# The logarithmic rinse tail of ammonium on a chemical oxide

## Problem

A model chemical oxide carries adsorbed ammonium ions, NH₄⁺. From time $t=0$ it is rinsed with water at 25 °C, that is, at $T$ = 298.15 K. The following four parameters are assumed, so the numerical results belong to the model and not to a measured oxide.

| Assumed parameter | Value |
|---|---|
| Initial coverage $\Gamma_0$ (ions per area) | 5 × 10¹³ cm⁻² |
| Lowest desorption energy $E_{\min}$ | 0.70 eV |
| Highest desorption energy $E_{\max}$ | 1.00 eV |
| Rate prefactor $\nu$ | 10¹³ s⁻¹ |

The model has four premises.

1. Each ion leaves independently, with the first-order rate constant $k(E)=\nu\exp(-E/k_BT)$. Here $E$ is the activation energy of desorption per ion, $k_B$ is Boltzmann's constant, and $\nu$ is the same for all sites. The water has constant composition, and any exchange with its ions is included in $k$.
2. An ion keeps its site and its value of $E$ until it leaves.
3. The flow carries released ions away, and none adsorbs again.
4. At $t=0$ the occupied sites are distributed uniformly in $E$ over the width $W=E_{\max}-E_{\min}$.

**(a)** Derive the coverage $\Gamma(t)$ and the release flux $J=-d\Gamma/dt$.

**(b)** Show that over a range of times the coverage falls linearly in $\ln t$ and the flux varies as $1/t$. Bound the errors of both statements.

**(c)** Evaluate coverage and flux at 0.01, 6, 60, 600 and 6000 s.

**(d)** Find the time at which the fraction 0.1 of the ammonium remains. Compare it with the prediction of a single exponential matched to the coverage at 60 s.

**(e)** With $\nu$ and the energies independent of temperature, use the logarithmic law to find the rinse time at 60 °C that is equivalent to 600 s at 25 °C.

## Solution

### (a) Coverage and flux

**What is averaged.** By premise 4, the initial number of ions per area with energies between $E$ and $E+dE$ is $(\Gamma_0/W)\,dE$. By premises 1 to 3, the population $n$ of each such group obeys $dn/dt=-kn$, so the fraction $e^{-kt}$ of it survives to time $t$. The relative coverage is the average of this surviving fraction over energy:

$$\theta(t)\equiv\frac{\Gamma(t)}{\Gamma_0}=\frac1W\int_{E_{\min}}^{E_{\max}}e^{-k(E)t}\,dE. \tag{1}$$

**Where the factor $k_BT/W$ comes from.** Inverting the rate law gives $E=k_BT\ln(\nu/k)$, hence $dE=-k_BT\,dk/k$. A distribution that is flat in $E$ is therefore flat in $\ln k$: each decade of rate constant starts with the same number of ions. The highest energy gives the lowest rate, so $k_{\min}=k(E_{\max})$ and $k_{\max}=k(E_{\min})$. Reversing the limits absorbs the minus sign:

$$\theta(t)=b\int_{k_{\min}}^{k_{\max}}e^{-kt}\,\frac{dk}{k},\qquad b\equiv\frac{k_BT}{W}=\frac{1}{\ln(k_{\max}/k_{\min})}. \tag{2}$$

The last form of $b$ shows that it is the normalising factor that makes $\theta(0)=1$.

**Why two exponential integrals appear.** Define $\mathrm{E}_1(x)=\int_x^\infty e^{-u}\,du/u$ for $x>0$. The substitution $u=kt$ leaves $dk/k=du/u$ and moves the time into the limits. The integral between the two limits is the difference of two integrals to infinity:

$$\boxed{\;\frac{\Gamma(t)}{\Gamma_0}=\frac{k_BT}{W}\Big[\mathrm{E}_1(k_{\min}t)-\mathrm{E}_1(k_{\max}t)\Big]\;} \tag{3}$$

This holds for every $t>0$ under premises 1 to 4. Each term belongs to one edge of the energy distribution.

**Why the flux needs no special function.** Differentiating (2) under the integral sign brings down a factor $-k$, which cancels the $1/k$:

$$J(t)=b\,\Gamma_0\int_{k_{\min}}^{k_{\max}}e^{-kt}\,dk=\frac{b\,\Gamma_0}{t}\Big(e^{-k_{\min}t}-e^{-k_{\max}t}\Big). \tag{4}$$

The flux is positive, so the coverage decreases strictly with time.

**The scales in numbers.** The data give $k_BT$ = 25.69 meV and $W$ = 300 meV, so $b$ = 0.0856. The ratios $E_{\min}/k_BT$ = 27.25 and $E_{\max}/k_BT$ = 38.92 lead to

- $k_{\max}$ = 14.7 s⁻¹, with lifetime $1/k_{\max}$ = 0.0680 s;
- $k_{\min}$ = 1.25 × 10⁻⁴ s⁻¹, with lifetime $1/k_{\min}$ = 8010 s.

The rate constants span 5.07 decades.

### (b) The logarithmic range

**Which edge supplies the logarithm.** Write $x=k_{\min}t$ and $y=k_{\max}t$. With Euler's constant $\gamma$ = 0.5772, the exponential integral satisfies the identity

$$\mathrm{E}_1(x)=-\gamma-\ln x+\mathrm{Ein}(x),\qquad \mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du.$$

Applying it to the first term of (3), the slow edge, splits the coverage into a logarithm and a remainder:

$$\theta=\theta_{\log}+b\big[\mathrm{Ein}(x)-\mathrm{E}_1(y)\big],\qquad \theta_{\log}=b\ln\frac{t_0}{t},\qquad t_0=\frac{e^{-\gamma}}{k_{\min}}. \tag{5}$$

**How large the remainder is.** Since $0<1-e^{-u}<u$ for $u>0$, we have $0<\mathrm{Ein}(x)<x$. Since $1/u<1/y$ for $u>y$, we have $0<\mathrm{E}_1(y)<e^{-y}/y$. Therefore

$$-\,b\,\frac{e^{-y}}{y}<\theta-\theta_{\log}<b\,x. \tag{6}$$

Both bounds tend to zero when $x\to0$ and $y\to\infty$, and in the same limit the bracket in (4) tends to one. For $1/k_{\max}\ll t\ll1/k_{\min}$ the result is

$$\boxed{\;\Gamma\simeq\Gamma_0\frac{k_BT}{W}\big[-\gamma-\ln(k_{\min}t)\big],\qquad J\simeq\frac{\Gamma_0k_BT}{W}\,\frac1t\;} \tag{7}$$

**What the signs $\ll$ amount to.** Define the logarithmic window as $10/k_{\max}\le t\le1/(10k_{\min})$, which here runs from 0.680 s to 801 s. Within it, (6) gives $|\theta-\theta_{\log}|<b/10$ = 0.0086. By (4), the ratio $tJ/(b\Gamma_0)$ of the flux to its $1/t$ form lies between $e^{-1/10}-e^{-10}$ = 0.905 and 1. The window has nonzero length when $k_{\max}/k_{\min}>100$, that is, when $W>k_BT\ln100$ = 118 meV.

**What a tenfold longer rinse removes.** In (7), multiplying the time by ten lowers $\theta$ by the fixed amount $b\ln10$ = 0.197. This corresponds to 9.86 × 10¹² ions per cm² for each decade of time. The coefficient of the $1/t$ flux is $b\Gamma_0$ = 4.28 × 10¹² cm⁻², and division by a time in seconds gives a flux in cm⁻² s⁻¹.

**Why the total release is finite.** The integral of $1/t$ diverges at both ends, and the two exponentials in (4) remove one divergence each. As $t\to0$ the flux tends to $b\Gamma_0(k_{\max}-k_{\min})$ = 6.30 × 10¹³ cm⁻² s⁻¹. Beyond $1/k_{\min}$ it is cut off by $e^{-k_{\min}t}$. Frullani's integral then gives

$$\int_0^\infty J\,dt=b\,\Gamma_0\ln\frac{k_{\max}}{k_{\min}}=\Gamma_0,$$

so the flux accounts for all the ammonium initially present.

### (c) Values

**One time worked through.** At $t$ = 60 s the arguments are $x$ = 0.00749 and $y$ = 882. The bracket of (3) equals 4.324, and multiplication by $b$ gives $\theta$ = 0.370. The coverage is

$\Gamma$ = 0.370 × 5 × 10¹³ cm⁻² = 1.85 × 10¹³ cm⁻².

The bracket of (4) equals 0.993, so the flux is

$J$ = 0.993 × 4.28 × 10¹² cm⁻² / (60 s) = 7.08 × 10¹⁰ cm⁻² s⁻¹.

The other rows follow from (3), (4) and (5) in the same way.

| $t$ (s) | $\theta$ | $\theta_{\log}$ | $\Gamma$ (cm⁻²) | $J$ (cm⁻² s⁻¹) | $tJ/(b\Gamma_0)$ |
|---|---|---|---|---|---|
| 0.01 | 0.988 | 1.115 | 4.94 × 10¹³ | 5.86 × 10¹³ | 0.137 |
| 6 | 0.567 | 0.567 | 2.83 × 10¹³ | 7.13 × 10¹¹ | 0.999 |
| 60 | 0.370 | 0.370 | 1.85 × 10¹³ | 7.08 × 10¹⁰ | 0.993 |
| 600 | 0.179 | 0.172 | 8.94 × 10¹² | 6.62 × 10⁹ | 0.928 |
| 6000 | 0.029 | -0.025 | 1.46 × 10¹² | 3.37 × 10⁸ | 0.473 |

**Reading the middle rows.** The three middle times lie inside the window and are a decade apart. The successive drops in $\theta$ are 0.1966 and 0.1915, against $b\ln10$ = 0.1972. Both fall short because the term $\mathrm{Ein}(x)$ in (5) grows with time.

**Reading the outer rows.** The first and last times lie outside the window. There $\theta_{\log}$ exceeds one and falls below zero, respectively, while $\theta$ stays between these limits. The straight line reaches zero at $t_0$ = 4500 s, but the surface is not clean at that time: (3) gives $\theta(t_0)$ = 0.0421.

### (d) Time to reach the target

**Checking the inverted logarithm.** Setting $\theta_{\log}$ equal to the target fraction $f$ = 0.1 gives $t=t_0e^{-f/b}$ = 1400 s. This lies beyond the window, so we return to (3) and solve $\theta(t)=f$ numerically. The root is unique because $\theta$ decreases strictly from one to zero. It lies at $k_{\min}t$ = 0.214, and the required rinse time is

$t$ = **1710 s**.

**What a single exponential predicts.** The exponential that passes through $\theta(0)=1$ and through the coverage at $t_1$ = 60 s has the rate constant $k_1=-\ln\theta(t_1)/t_1$ = 0.0166 s⁻¹. It reaches the target at $-\ln f/k_1$ = 139 s. The required time is 12.3 times as long.

**Why the error has this sign.** Let $\langle\cdots\rangle$ denote an average over the ions still adsorbed, with weight proportional to $e^{-kt}\,dE$. Differentiating the logarithm of (1) twice gives

$$-\frac{d\ln\theta}{dt}=\langle k\rangle,\qquad \frac{d^2\ln\theta}{dt^2}=\langle k^2\rangle-\langle k\rangle^2>0. \tag{8}$$

The variance is positive because $W>0$. The mean rate of the survivors thus falls as the fast sites empty, and $\ln\theta$ is strictly convex. A strictly convex function lies above the extension of its chord, so $\theta(t)>e^{-k_1t}$ for all $t>t_1$.

Over what times can the logarithmic law or the single exponential stand in for the exact coverage? With all three plotted against a logarithmic time axis at 25 °C, the straight line $\theta_{\log}$ stays within 0.0086 of (3) throughout the marked window from 0.680 s to 801 s, and leaves it only where the exact curve bends toward one or zero. The exponential, matched at $t_1$ = 60 s, lies too high before that time and too low after it, so it reaches the target $f$ = 0.1 at 139 s instead of 1710 s.

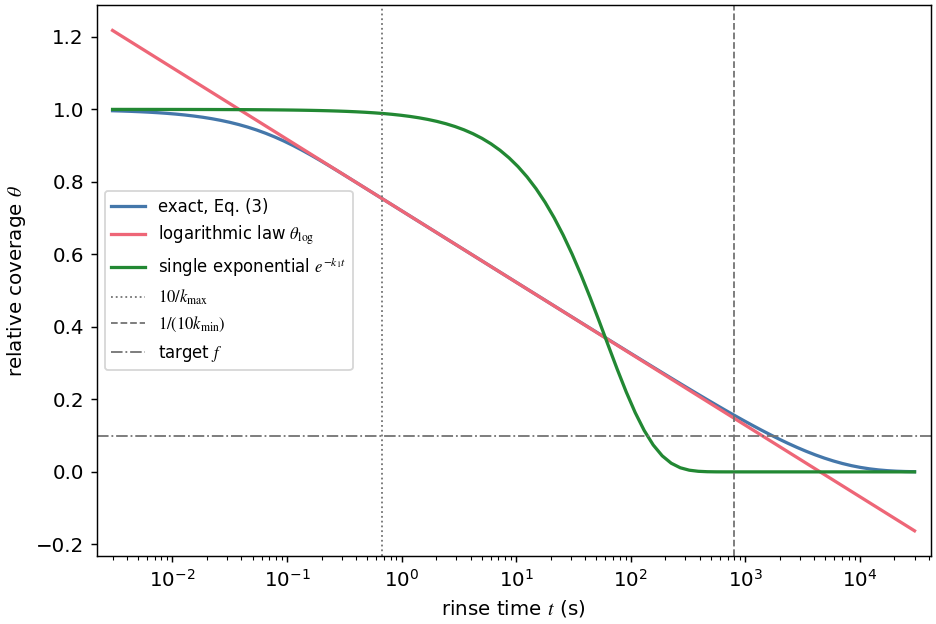

**Why a second rinse does less.** If the ions stay in place between two rinses of length $t_1$, the second rinse starts from the survivors of the first. Their distribution is no longer flat, and the two rinses together leave $\theta(2t_1)$ = 0.312. Applying the first rinse's surviving fraction twice would give the smaller value $\theta(t_1)^2$ = 0.137.

### (e) The desorption front and the warmer rinse

**Which ions remain.** Introduce $z=E/k_BT-\ln(\nu t)$, so that $kt=e^{-z}$. The surviving fraction becomes

$$S(z)=\exp(-e^{-z}).$$

It rises from zero at low energy to one at high energy. Its shape in $z$ is independent of time, so rinsing moves a front of fixed width through the energy distribution. The rise from $S=1/10$ to $S=9/10$ takes an energy interval $k_BT\ln[\ln10/\ln(10/9)]$ = 79.2 meV.

**What Euler's constant means here.** Replace the front by a sharp step at $z^*$, placed so that the area under $S$ below the step equals the area under $1-S$ above it. Integration by parts, followed by the substitution $u=e^{-z}$, gives

$$z^*=\int_{-\infty}^{\infty}z\,S'(z)\,dz=-\int_0^\infty e^{-u}\ln u\,du=\gamma.$$

The step therefore stands at the energy $E^*$ given below. Using $\ln(k_{\min}t)=\ln(\nu t)-E_{\max}/k_BT$ in (5) expresses the logarithmic law through it:

$$E^*=k_BT\big[\ln(\nu t)+\gamma\big],\qquad \theta_{\log}=\frac{E_{\max}-E^*}{W}. \tag{9}$$

The logarithmic coverage is the part of the distribution that lies above the step. The step advances at the rate $dE^*/dt=k_BT/t$, and multiplying by the density $\Gamma_0/W$ reproduces the flux in (7).

**What the straight line determines.** Its slope, $d\Gamma/d\ln t=-k_BT\,\Gamma_0/W$, fixes the density of initially occupied sites per energy, here $\Gamma_0/W$ = 1.67 × 10¹⁴ cm⁻² eV⁻¹. Its intercept $t_0$ fixes $k_{\min}$. Multiplying $\nu$ by a factor $\lambda$ and raising all energies by $k_BT\ln\lambda$ leaves every rate constant unchanged. A rinse curve at one temperature therefore cannot separate the prefactor from the position of the energy range.

**Trading time for temperature.** By (9), two rinses give the same $\theta_{\log}$ when they bring the step to the same energy. The rinse of $t$ = 600 s at 25 °C reaches $E^*$ = 0.948 eV. Equating this to $k_BT'[\ln(\nu t')+\gamma]$ at $T'$ = 333.15 K gives

$$t'=\frac{e^{-\gamma}}{\nu}\big(e^{\gamma}\nu t\big)^{T/T'}, \tag{10}$$

so that $t'$ = **12.4 s**, shorter by a factor of 48.3.

**Checking the new window.** At $T'$ the edge rates are $k_{\min}$ = 0.00745 s⁻¹ and $k_{\max}$ = 257 s⁻¹. They give $k_{\min}t'$ = 0.0926 and $k_{\max}t'$ = 3200, so the warmer rinse lies inside its own logarithmic window. Equation (3) gives $\theta$ = 0.181 for it, against 0.179 for the rinse of 600 s at 25 °C.